\paragraph{The statement.}
After every run a controller changes the recipe by the move $\Delta u$ that minimises $|e+B\,\Delta u|^2+\rho|\Delta u|^2$, where $e$ is the measured error profile, $B$ the gain matrix and $\rho$ the move penalty. Under a constant disturbance and a correctly known gain, the error in singular mode $i$ of $B$, with singular value $s_i$, is multiplied in every run by $\rho/(s_i^2+\rho)$. Convergence thus proceeds mode by mode, and the part of the profile orthogonal to the range of $B$ is never corrected. Each comment below takes one phrase of this statement and supplies the steps behind it.

\paragraph{1. At ``error profile'' and ``gain'': the premises.}
Runs are numbered $k=0,1,2,\dots$. The recipe of run $k$ is a column $u_k$ of $n$ real settings, such as gas flows. The outcome is a column $y_k$ of $m$ real readings, such as etch depths at $m$ sites on a wafer. Every setting and every reading is divided by a fixed scale, so that all entries, and $\rho$ with them, are pure numbers. The norm is $|x|^2=x^Tx$, where $T$ denotes the transpose. The error is reading minus target, $e_k=y_k-y^*$, and the move is $\Delta u_k=u_{k+1}-u_k$. The premises are these.
\begin{enumerate}
\item[(P1)] The process is linear and has no memory of earlier runs: $y_k=Bu_k+d$, with a fixed, nonzero, real $m\times n$ matrix $B$.
\item[(P2)] The disturbance $d$, which includes the intercept of the process, and the target $y^*$ are the same in every run.
\item[(P3)] The reading $y_k$ is free of noise and is available before run $k+1$.
\item[(P4)] The controller uses the same matrix $B$ as the process.
\item[(P5)] The penalty $\rho$ is a positive constant, and each move is unconstrained and is applied in full.
\end{enumerate}
The matrix may have any nonzero rank, and either of $m$ and $n$ may be the larger.

\paragraph{2. At ``constant disturbance'': why $d$ is absent from the cost.}
By (P1) and (P2), $e_k=Bu_k+d-y^*$. Subtracting this from the same equation for run $k+1$ removes both $d$ and $y^*$:
\begin{equation}\label{eq:step}
e_{k+1}=e_k+B\,\Delta u_k .
\end{equation}
The controller knows $e_k$ by (P3) and $B$ by (P4). The vector $e_k+B\,\Delta u$ in its cost is therefore the error that the next run will have if the move $\Delta u$ is made. No separate estimate of $d$ is needed, because the measured error already contains it.

\paragraph{3. At ``minimises'': the minimum exists and is unique.}
Write $p$ for a trial move and $I_n$ for the $n\times n$ unit matrix. Expanding the squares gives
\begin{equation}\label{eq:cost}
\begin{aligned}
J(p)&=|e_k+Bp|^2+\rho|p|^2\\
&=|e_k|^2+2p^TB^Te_k+p^THp,\qquad H=B^TB+\rho I_n .
\end{aligned}
\end{equation}
The matrix $H$ is symmetric, and for every $x\neq0$ we have $x^THx=|Bx|^2+\rho|x|^2>0$. Hence $Hx$ cannot vanish for $x\neq0$, and $H$ is invertible even when $B^TB$ is not. Define $p^*=-H^{-1}B^Te_k$, replace $B^Te_k$ by $-Hp^*$ in \eqref{eq:cost}, and complete the square:
\begin{equation}
J(p)=J(p^*)+(p-p^*)^TH(p-p^*).
\end{equation}
The last term is positive unless $p=p^*$, so $p^*$ is the unique global minimiser. By (P5) it is the move that is made:
\begin{equation}\label{eq:law}
\Delta u_k=-(B^TB+\rho I_n)^{-1}B^Te_k .
\end{equation}

\paragraph{4. At ``in every run'': one fixed matrix carries the error forward.}
Inserting \eqref{eq:law} into \eqref{eq:step} gives $e_{k+1}=Me_k$ with $M=I_m-BH^{-1}B^T$. To simplify $M$, introduce $G=BB^T+\rho I_m$, which is invertible by the argument used for $H$. Both $GB$ and $BH$ equal $BB^TB+\rho B$. Multiplying $GB=BH$ by $G^{-1}$ on the left and by $H^{-1}$ on the right yields $BH^{-1}=G^{-1}B$. Therefore
\begin{equation}\label{eq:M}
M=I_m-G^{-1}BB^T=G^{-1}(G-BB^T)=\rho\,(BB^T+\rho I_m)^{-1}.
\end{equation}
Since $B$ and $\rho$ do not change from run to run, $e_k=M^ke_0$.

\paragraph{5. At ``singular mode'': what the modes are.}
By the spectral theorem, the real symmetric matrix $B^TB$ has an orthonormal basis of eigenvectors $v_1,\dots,v_n$. The eigenvalue belonging to $v_i$ equals $|Bv_i|^2$, so it can be written $s_i^2$ with $s_i\ge0$. Order the values so that $s_1\ge\dots\ge s_r>0$ and any remaining ones are zero; for $i>r$ this means $Bv_i=0$. For $i\le r$ define $w_i=Bv_i/s_i$. Then $w_i^Tw_j=v_i^TB^TBv_j/(s_is_j)=\delta_{ij}$, so the $w_i$ are orthonormal, and
\begin{equation}\label{eq:svd}
Bv_i=s_iw_i,\qquad B^Tw_i=s_iv_i,\qquad B=\sum_{i=1}^r s_iw_iv_i^T .
\end{equation}
The second relation follows from $B^TBv_i=s_i^2v_i$, and the third holds because its two sides act alike on every basis vector. Mode $i$ is thus a pair: a unit change of recipe in the direction $v_i$ produces the profile shape $w_i$ with amplitude $s_i$.

The range of $B$, the set of all profile changes $Bp$, is spanned by $w_1,\dots,w_r$, and $r$ is the rank of $B$. Split the error accordingly:
\begin{equation}\label{eq:split}
e_k=e_k^{\parallel}+e_k^{\perp},\qquad e_k^{\parallel}=\sum_{i=1}^r c_{i,k}\,w_i,\qquad c_{i,k}=w_i^Te_k .
\end{equation}
The number $c_{i,k}$ is the error in mode $i$. The remainder $e_k^{\perp}$ is orthogonal to every $w_i$ by construction, so the third relation of \eqref{eq:svd} gives $B^Te_k^{\perp}=0$.

\paragraph{6. At ``mode by mode'': why the modes do not mix.}
Expand the trial move as $p=\sum_{i=1}^n p_iv_i$. By \eqref{eq:svd} and \eqref{eq:split}, the predicted error is $\sum_{i\le r}(c_{i,k}+s_ip_i)w_i+e_k^{\perp}$. Both sets of vectors are orthonormal, so neither square in the cost has cross terms:
\begin{equation}
J=\sum_{i=1}^r\left[(c_{i,k}+s_ip_i)^2+\rho p_i^2\right]+\rho\sum_{i>r}p_i^2+|e_k^{\perp}|^2 .
\end{equation}
Each $p_i$ appears in a single term and can be chosen independently of the others. For $i>r$ the minimum lies at $p_i=0$. For $i\le r$, setting the derivative to zero gives $s_i(c_{i,k}+s_ip_i)+\rho p_i=0$, so the component of the move made after run $k$ is
\begin{equation}\label{eq:move}
p_{i,k}=-\frac{s_i}{s_i^2+\rho}\,c_{i,k}.
\end{equation}
Multiplying \eqref{eq:step} by $w_i^T$ gives $c_{i,k+1}=c_{i,k}+s_ip_{i,k}$. With \eqref{eq:move} this is the stated result:
\begin{equation}\label{eq:result}
c_{i,k+1}=\lambda_i\,c_{i,k},\qquad \lambda_i=1-\frac{s_i^2}{s_i^2+\rho}=\frac{\rho}{s_i^2+\rho}.
\end{equation}
The matrix form \eqref{eq:M} gives the same factor, since $Gw_i=(s_i^2+\rho)w_i$ implies $Mw_i=\lambda_iw_i$. For $s_i>0$ and $\rho>0$ we have $0<\lambda_i<1$. Each modal error therefore tends to zero geometrically, without changing sign, for every positive penalty.

The factor depends on the ratio $s_i^2/\rho$. If a change of scale multiplies all readings by $\kappa>0$, each $s_i$ becomes $\kappa s_i$, and the same factors are recovered by replacing $\rho$ with $\kappa^2\rho$. A value of $\rho$ thus defines a controller together with the scales chosen in comment 1.

\paragraph{7. At ``never corrected'': a property of the process.}
By \eqref{eq:step}, the change of error between two runs is $B\,\Delta u_k$, which lies in the range of $B$. It contributes nothing to the orthogonal remainder, so $e_{k+1}^{\perp}=e_k^{\perp}$, and the run index can be dropped. This argument uses (P1) and (P2) and holds for any sequence of moves, however they are chosen. Moreover, $e_0=Bu_0+d-y^*$ shows that $e^{\perp}$ is the component of $d-y^*$ orthogonal to the range, so it does not depend on the starting recipe.

Combining this with \eqref{eq:result} gives the whole solution and, by orthogonality, its norm:
\begin{equation}\label{eq:solution}
e_k=\sum_{i=1}^r\lambda_i^k\,c_{i,0}\,w_i+e^{\perp},\qquad
|e_k|^2=\sum_{i=1}^r\lambda_i^{2k}c_{i,0}^2+|e^{\perp}|^2 .
\end{equation}
The norm decreases in every run as long as some $c_{i,0}$ is nonzero. Its limit $|e^{\perp}|$ is the smallest norm that any recipe can give. The error tends to zero if and only if $e_0$ lies in the range of $B$. The uncorrectable shapes form a space of dimension $m-r$, on which $M$ acts as the identity; since $r\le n$, such shapes exist whenever there are more readings than settings. Because $B^Te^{\perp}=0$, the law \eqref{eq:law} makes no move in response to them, so a lasting error of this kind does not drive the recipe onward.

\paragraph{8. At ``convergence'': how many runs it takes.}
Let $0<\epsilon<1$. A nonzero modal error has fallen to the fraction $\epsilon$ of its initial size, or below, when $\lambda_i^k\le\epsilon$. Taking logarithms and using $1/\lambda_i=1+s_i^2/\rho$ gives the smallest sufficient number of moves,
\begin{equation}\label{eq:runs}
N_i=\left\lceil\frac{\ln(1/\epsilon)}{\ln(1+s_i^2/\rho)}\right\rceil ,
\end{equation}
where the brackets mean rounding up to a whole number. The factor $\lambda_i$ grows as $s_i$ falls, so the mode with the smallest nonzero singular value is the slowest. From \eqref{eq:solution}, $|e_k^{\parallel}|\le\lambda_r^k|e_0^{\parallel}|$. Hence $N_r$ moves suffice to reduce the whole correctable error to the fraction $\epsilon$, whatever its initial shape.

\paragraph{9. At ``changes the recipe'': where the recipe ends up.}
Insert $c_{i,k}=\lambda_i^kc_{i,0}$ into \eqref{eq:move} and add the first $k$ moves. The geometric sum is $(1-\lambda_i^k)/(1-\lambda_i)$, and $1-\lambda_i=s_i^2/(s_i^2+\rho)$, so
\begin{equation}\label{eq:recipe}
u_k=u_0-\sum_{i=1}^r\left(1-\lambda_i^k\right)\frac{c_{i,0}}{s_i}\,v_i,\qquad
u_\infty=u_0-\sum_{i=1}^r\frac{c_{i,0}}{s_i}\,v_i .
\end{equation}
The limit does not contain $\rho$. Any total change of recipe that minimises the error norm must cancel each $c_{i,0}$, and so must have the component $-c_{i,0}/s_i$ along $v_i$ for $i\le r$. Components along the $v_i$ with $i>r$ would add to its length without affecting the error, and \eqref{eq:recipe} has none. The controller therefore converges to the least-squares recipe nearest to $u_0$.

\paragraph{10. At ``move penalty'': why it leaves no offset in the modes.}
The penalty is measured from the latest recipe. A stationary recipe requires every $p_{i,k}$ to vanish, which by \eqref{eq:move} requires every $c_{i,k}$ to vanish. Suppose instead that the penalty were measured from the initial recipe, so that the next recipe $u$ minimised $|e_k+B(u-u_k)|^2+\rho|u-u_0|^2$. Adding up \eqref{eq:step} gives
\begin{equation}
e_k+B(u-u_k)=e_0+B(u-u_0),
\end{equation}
so every run would pose the same problem as the first. The recipe would stay at $u_1$, and mode $i$ would keep the error $\lambda_ic_{i,0}$. The same number $\lambda_i$ is thus a lasting fractional offset when the distance from $u_0$ is penalised, and a contraction factor per run when the move is penalised.

\paragraph{11. At ``$\rho$'': what slower convergence buys.}
Since $s_i^2+\rho-2s_i\sqrt{\rho}=(s_i-\sqrt{\rho})^2\ge0$, the coefficient $s_i/(s_i^2+\rho)$ in \eqref{eq:move} is at most $1/(2\sqrt{\rho})$, with equality at $s_i=\sqrt{\rho}$. Squaring and summing over the modes gives
\begin{equation}\label{eq:bound}
|\Delta u_k|\le\frac{|e_k^{\parallel}|}{2\sqrt{\rho}} .
\end{equation}
This bound holds however small the singular values are. In the limit $\rho\to0$, by contrast, every $\lambda_i$ tends to zero and the first move becomes the whole change $u_\infty-u_0$, whose components $-c_{i,0}/s_i$ grow without bound as $s_i$ falls at fixed $c_{i,0}\neq0$.

The exchange between moves and errors can be summed over all runs. With $1-\lambda_i^2=s_i^2(s_i^2+2\rho)/(s_i^2+\rho)^2$, the geometric series give
\begin{equation}
\sum_{k=0}^{\infty}p_{i,k}^2=\frac{c_{i,0}^2}{s_i^2+2\rho},\qquad
\sum_{k=1}^{\infty}c_{i,k}^2=\frac{\rho^2\,c_{i,0}^2}{s_i^2\,(s_i^2+2\rho)} .
\end{equation}
For $c_{i,0}\neq0$ the first sum falls as $\rho$ rises. The second rises, because each of its terms grows with $\lambda_i$, and $\lambda_i$ grows with $\rho$.

\paragraph{12. At ``correctly known gain'': where (P4) enters.}
The move \eqref{eq:move} is computed from the controller's matrix, whereas the response \eqref{eq:step} is set by the matrix of the process. For this comment, replace (P4) by the premise that the process has the gain $\sum_{i\le r}g_is_iw_iv_i^T$, with real numbers $g_i$, while the controller still uses $B$. Then $c_{i,k+1}=c_{i,k}+g_is_ip_{i,k}$, that is,
\begin{equation}
c_{i,k+1}=\left(1-\frac{g_is_i^2}{s_i^2+\rho}\right)c_{i,k}.
\end{equation}
The factor lies strictly between $-1$ and $1$ if and only if $0<g_i<2(1+\rho/s_i^2)$. It equals $\lambda_i$ at $g_i=1$, which is the case of (P4) and satisfies this condition for every positive $\rho$.

\paragraph{13. Numerical illustration: etch depth with centre and edge gas injection.}
Take a model etcher that obeys (P1) to (P5). Its settings are the centre flow $u_{\mathrm c}$ and the edge flow $u_{\mathrm e}$, in that order. The scales are 1 nm for depth and 1 sccm (standard cubic centimetre per minute) for flow. Depth is read at five sites, from centre to edge, whose squared radii are the fractions $x_j=0,\frac14,\frac12,\frac34,1$ of the squared wafer radius. Let $\mathbf 1$ be the column of five ones and let $z_j=1-2x_j$, so that $z=(1,\frac12,0,-\frac12,-1)^T$. Assume that the two columns of the gain matrix are
\begin{equation}
B=\bigl(\,a\mathbf 1+bz\quad\ a\mathbf 1-bz\,\bigr),
\end{equation}
with assumed coefficients $a=0.5$ and $b=0.2$, in nm per sccm, and take an assumed penalty $\rho=0.5$ on these scales. Each injector then deepens the etch at every site, and most strongly on its own side. All results below belong to this model.

Since $\mathbf 1^Tz=0$, $|\mathbf 1|^2=5$ and $|z|^2=\frac52$, the matrix $B^TB$ has diagonal entries $5a^2+\frac52b^2$ and off-diagonal entries $5a^2-\frac52b^2$. Its eigenvectors are the sum and difference directions, and the modes are
\begin{equation}
\begin{aligned}
v_1&=(1,1)^T/\sqrt2, & w_1&=\mathbf 1/\sqrt5, & s_1&=\sqrt{10}\,a=1.58,\\
v_2&=(1,-1)^T/\sqrt2, & w_2&=\sqrt{2/5}\,z, & s_2&=\sqrt5\,b=0.447.
\end{aligned}
\end{equation}
The total flow sets the mean depth, and the flow difference sets the centre-to-edge tilt. By \eqref{eq:result}, $\lambda_1=0.167$ and $\lambda_2=0.714$. For $\epsilon=0.05$, equation \eqref{eq:runs} requires 2 moves for the mean and 9 moves for the tilt.

Let run 0, with both flows at 100 sccm, give the errors
\begin{equation}
e_0=(9.0,\ 7.0,\ 4.0,\ 1.0,\ -6.0)^T
\end{equation}
in nm, a positive entry meaning too deep. Write \eqref{eq:split} as $e_k=\mu_k\mathbf 1+\tau_kz+e^{\perp}$, with mean $\mu_k=\mathbf 1^Te_k/5$ and tilt $\tau_k=2z^Te_k/5$. Then $\mu_0=3$ nm and $\tau_0=7.20$ nm, and subtraction leaves, in nm,
\begin{equation}
e^{\perp}=(-1.2,\ 0.4,\ 1.0,\ 1.6,\ -1.8)^T .
\end{equation}
This remainder is too deep at the three inner sites and too shallow at the centre and the edge. By \eqref{eq:solution}, $\mu_k=\lambda_1^k\mu_0$ and $\tau_k=\lambda_2^k\tau_0$, and the root-mean-square error $\sigma_k=|e_k|/\sqrt5$ obeys $\sigma_k^2=\mu_k^2+\tau_k^2/2+|e^{\perp}|^2/5$. Equation \eqref{eq:recipe} becomes
\begin{equation}
u_k=u_0-\frac{\mu_0}{2a}\left(1-\lambda_1^k\right)\begin{pmatrix}1\\1\end{pmatrix}
-\frac{\tau_0}{2b}\left(1-\lambda_2^k\right)\begin{pmatrix}1\\-1\end{pmatrix}.
\end{equation}
Neither flow can change by more than $\mu_0/(2a)+\tau_0/(2b)=21$ sccm, so both stay positive in every run. These formulas give the following sequence.

\begin{center}
\begin{tabular}{cccccc}
\hline
$k$ & $\mu_k$ (nm) & $\tau_k$ (nm) & $\sigma_k$ (nm) & $u_{\mathrm c}$ (sccm) & $u_{\mathrm e}$ (sccm)\\
\hline
0 & 3.000 & 7.200 & 6.05 & 100.0 & 100.0\\
1 & 0.500 & 5.143 & 3.89 & 92.4 & 102.6\\
2 & 0.083 & 3.673 & 2.90 & 88.3 & 105.9\\
3 & 0.014 & 2.624 & 2.26 & 85.6 & 108.5\\
9 & 0 & 0.348 & 1.32 & 79.9 & 114.1\\
$\infty$ & 0 & 0 & 1.30 & 79.0 & 115.0\\
\hline
\end{tabular}
\end{center}

The first move has length 8.09 sccm, below the bound of 9.34 sccm from \eqref{eq:bound}, while the whole change of recipe has length 25.8 sccm. That first move lowers $\sigma_k$, yet it makes the edge error larger in size, taking it from $-6.00$ nm to $-6.44$ nm. The edge error is $\mu_k-\tau_k$ plus a constant, and the move removes more of the mean than of the tilt, so a falling norm does not imply a falling error at each site. As both modes die out, the profile tends to $e^{\perp}$, whose root-mean-square value of 1.30 nm no setting of the two flows can reduce.

The mean $\mu_k$ dies out much faster than the tilt $\tau_k$, as the plot of both against the run number shows for $a=0.5$, $b=0.2$ and $\rho=0.5$, with smooth curves drawn through the values at whole $k$. Each run multiplies the mean by $\lambda_1=0.167$ but the tilt by $\lambda_2=0.714$, so after the first move the correctable error is almost all tilt. The root-mean-square error $\sigma_k$ does not follow the two modes to zero and levels off at $|e^{\perp}|/\sqrt5=1.30$ nm.

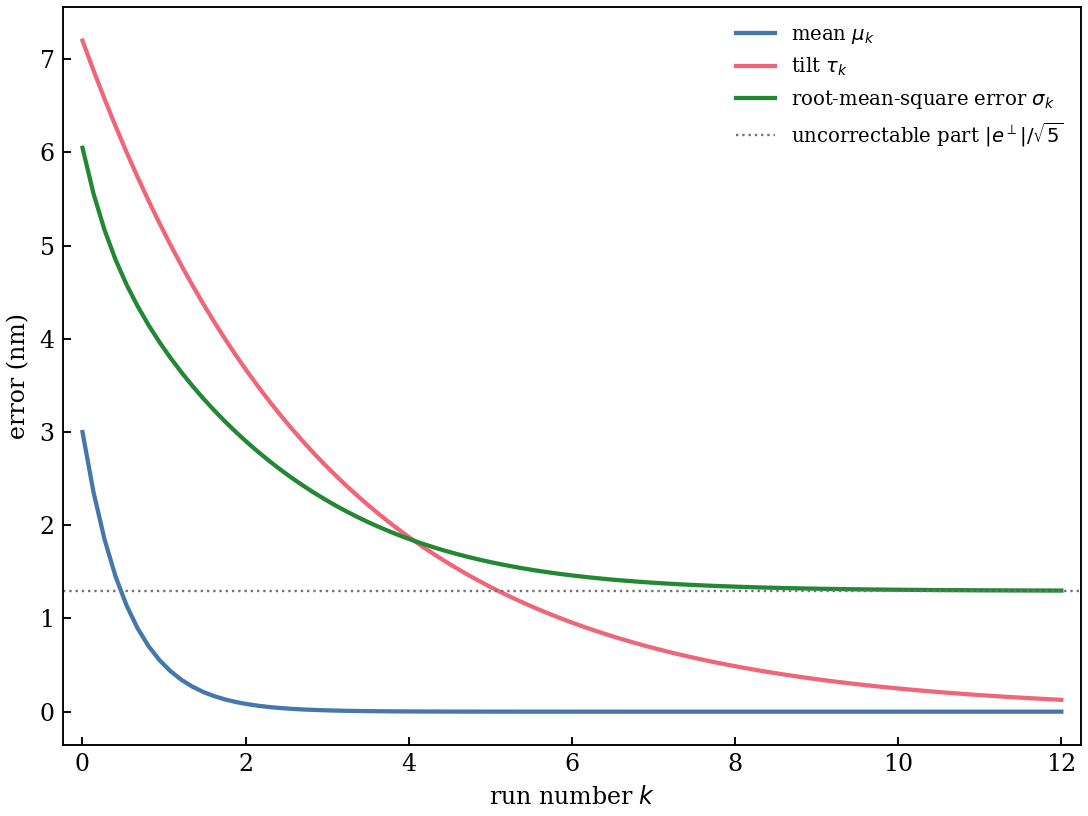

